## Rising-output delay of a two-input NAND with skewed inputs

### Problem

A two-input NAND gate in 90 nm CMOS runs from a supply $V_{DD}$ = 1.2 V. Both inputs are high and the output is at ground potential. One input falls at $t=0$ and the other falls at $t=s$, with a skew $s$ = 5 ps. Both inputs are ideal steps from $V_{DD}$ to ground potential.

The gate is modelled as follows:

- The output carries a fixed capacitance to ground, with the assumed value $C$ = 5 fF.
- Each PMOS pull-up, once activated, delivers a constant current until the output reaches $V_{DD}/2$. Its assumed value is $I$ = 0.15 mA, the same for both devices.
- The first falling input turns off one transistor of the series NMOS stack at once, so no pull-down current flows for $t>0$.

The delay $t_d$ is the time from the first input step to the moment when the output crosses $V_{DD}/2$. Find

1. the delay $t_0$ when one input falls and the other stays high,
2. the delay for the given skew,
3. the delay when both inputs fall together.

### Solution

**Single input.** One pull-up must supply the charge $CV_{DD}/2$ at the rate $I$, so

$$t_0=\frac{C\,V_{DD}}{2I}.$$

With the values of the model,

$$t_0=20\ \mathrm{ps}.$$

**Two inputs with skew $s\ge 0$.** The current into $C$ is $I$ before $t=s$ and $2I$ afterwards. Integrating it from $V(0)=0$ gives

$$V(t)=\begin{cases}\dfrac{I\,t}{C}, & 0\le t\le s,\\ \dfrac{I\,(2t-s)}{C}, & t\ge s.\end{cases}$$

If $s\ge t_0$, the first pull-up reaches $V_{DD}/2$ without help, and $t_d=t_0$.

If $s<t_0$, the crossing falls in the second interval. Setting $V(t_d)=V_{DD}/2$ and using $CV_{DD}/(2I)=t_0$ gives

$$2t_d-s=t_0\quad\Rightarrow\quad t_d=\frac{t_0+s}{2}.$$

This value lies below $t_0$ exactly when $s<t_0$, so both cases combine into

$$\boxed{t_d=\min\!\left[t_0,\ \frac{t_0+s}{2}\right]}$$

**Given skew.** Here $s$ = 5 ps is shorter than $t_0$ = 20 ps, so the second pull-up takes part:

$$t_d=\frac{20\ \mathrm{ps}+5\ \mathrm{ps}}{2}=12.5\ \mathrm{ps}.$$

**Simultaneous inputs.** With $s=0$ the delay is half the single-input value:

$$t_d=\frac{t_0}{2}=10\ \mathrm{ps}.$$

### Check by voltage steps

When the second pull-up turns on, the output has reached

$$V(s)=\frac{I s}{C}=0.150\ \mathrm{V}.$$

The remaining rise to $V_{DD}/2$ is 0.450 V. Two pull-ups cover it in

$$\frac{C\,[V_{DD}/2-V(s)]}{2I}=7.50\ \mathrm{ps}.$$

Adding the skew of 5 ps gives 12.5 ps, in agreement with the formula.

### Answer

| Input event | Delay from first input (ps) |
|---|---|
| One input falls | 20 |
| Both fall, skew 5 ps | 12.5 |
| Both fall together | 10 |

For $s<t_0$, the second pull-up shortens the delay by $t_0-t_d=(t_0-s)/2$, which is 7.50 ps here. Each picosecond of added skew in this range therefore lengthens the delay by half a picosecond.

How far apart can the two inputs fall before the second one no longer speeds up the output? The plot shows the delay $t_d$ against the skew $s$, with $C$ = 5 fF, $I$ = 0.15 mA and $V_{DD}$ = 1.2 V held fixed. The delay rises linearly from 10 ps for simultaneous inputs to 20 ps at $s=t_0$, and beyond this skew it stays at the single-input value.

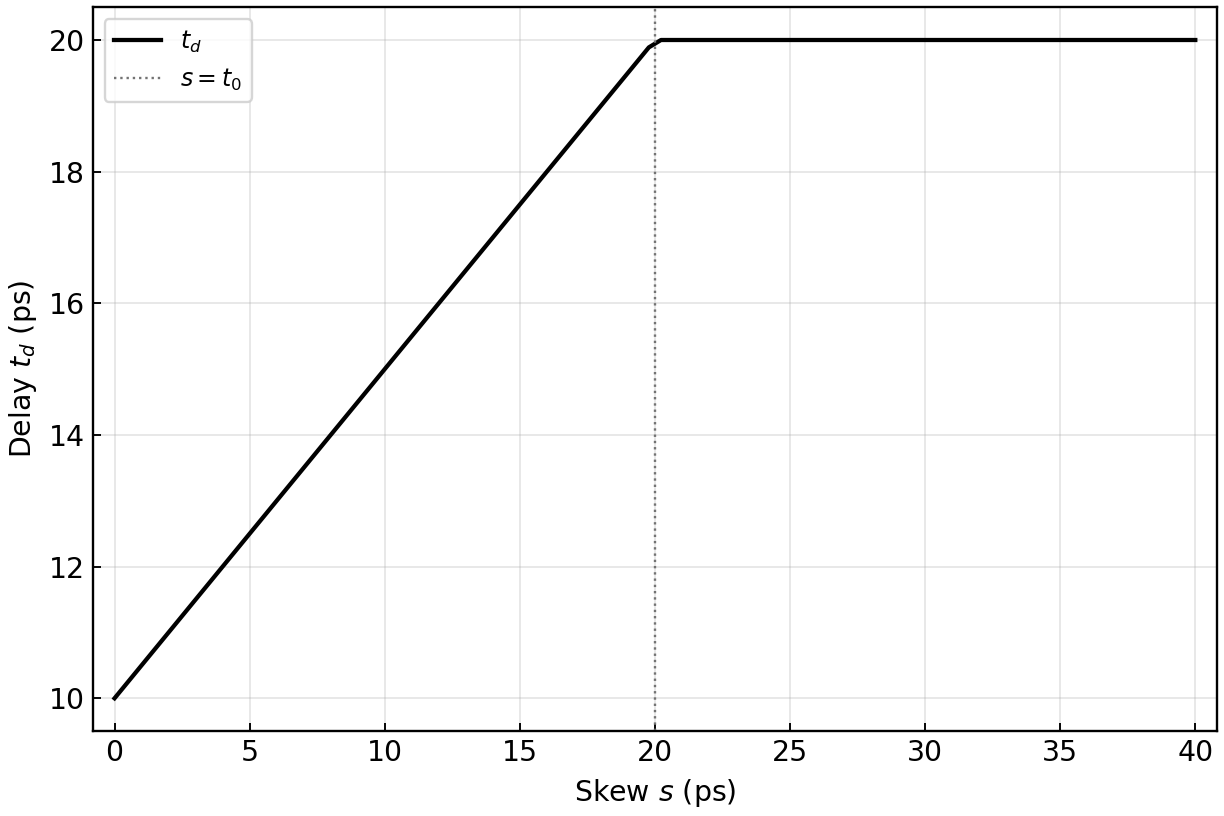

